# Why a larger pulse doesn't open a window in panel (c)

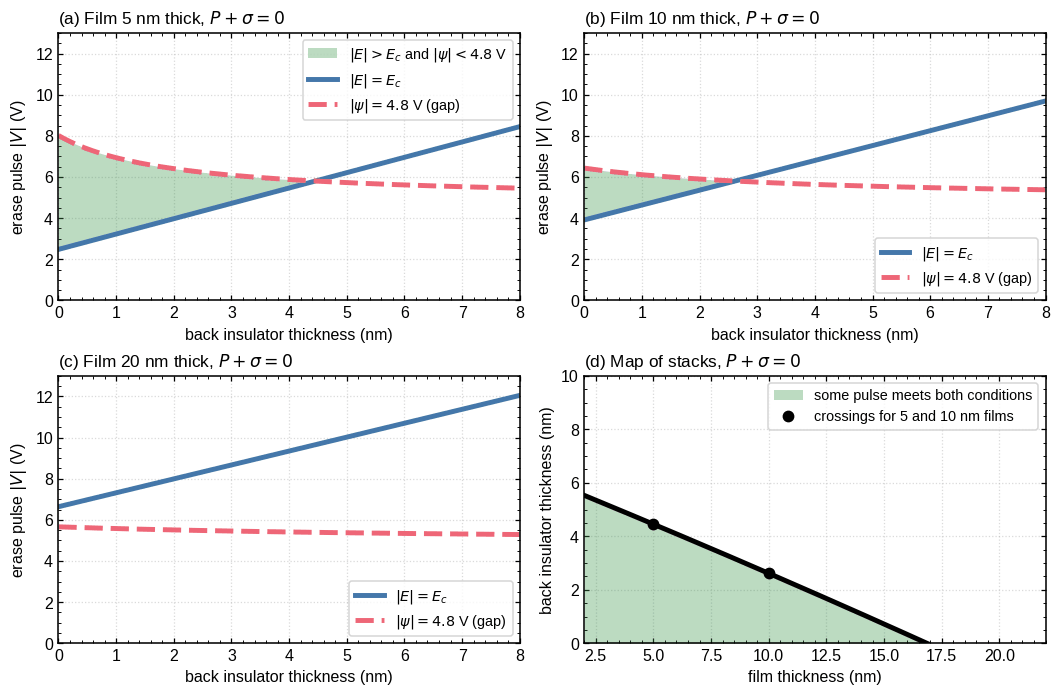

You read panel (c) as a stack that merely needs a stronger erase pulse, say 7 V with no back insulator. That pulse does clear the blue line, which is calculated for a film without holes. But a window also requires the point to lie below the dashed line, where the film can be trusted to stay hole-free, and a larger pulse moves it further above.

The blue line starts near 6.6 V. The ferroelectric (10 nm of hafnia-zirconia, coercive field $E_c$ = 1 MV/cm) takes 1 V of that, so the front of the Ga₂O₃ film is already at $|\psi|\approx5.6$ V. This exceeds the 4.8 V set by the gap, and beyond that holes may appear. They could even aid the erase, but the model contains none, so the figure can't tell you whether your 7 V pulse would work.

The same sum explains the crossings in (a) and (b). Each must lie at 1 + 4.8 V, whatever the film thickness. Only their horizontal position can move.

**What moves it**

The panels assume that the polarization $P$ is frozen and cancelled by trapped charge $\sigma$. Holding 1 V across the ferroelectric then takes about 2.66 µC/cm² of positive charge behind it. The depleted film's donors (10¹⁸ cm⁻³) supply little, so most of it sits on the grounded back electrode. Its field lines cross the back insulator and the film, and the voltage they build up is roughly

$$
|\psi|\propto \frac{t_S}{10}+\frac{t_X}{3.9},
$$

where $t_S$ and $t_X$ are the thicknesses of film and silica, each divided by its relative permittivity. The limit on $|\psi|$ is therefore a thickness budget shared by the two layers.

Test it in (d). Going from a 5 nm to a 10 nm film should cost $5\times3.9/10=1.95$ nm of silica. Read the drop between the two black dots: it is slightly smaller, because the thicker film brings more donors, which supply part of the charge.

**Using it on another stack**

Suppose you replace the silica with 7 nm of alumina, relative permittivity about 9. In this model the insulator enters only through thickness over permittivity, so it counts as

$$
7\times\frac{3.9}{9}\approx3.0\ \text{nm of silica}.
$$

Mark that height in (d), once above a film thickness of 7.5 nm and once above 12.5 nm. The black line separates your two marks: with the same insulator, only one of the films can reach $E_c$ within the 4.8 V limit.

For your 20 nm film, no choice of insulator opens such a window. The black line reaches zero insulator thickness before 20 nm, so the film alone overspends the budget. To reach $E_c$ without relying on holes, make it thinner first.

A point in the green region means that some pulse reaches $E_c$ within that limit, not that the erase finishes. Once the polarization starts to reverse, it needs additional positive charge, which these maps don't include.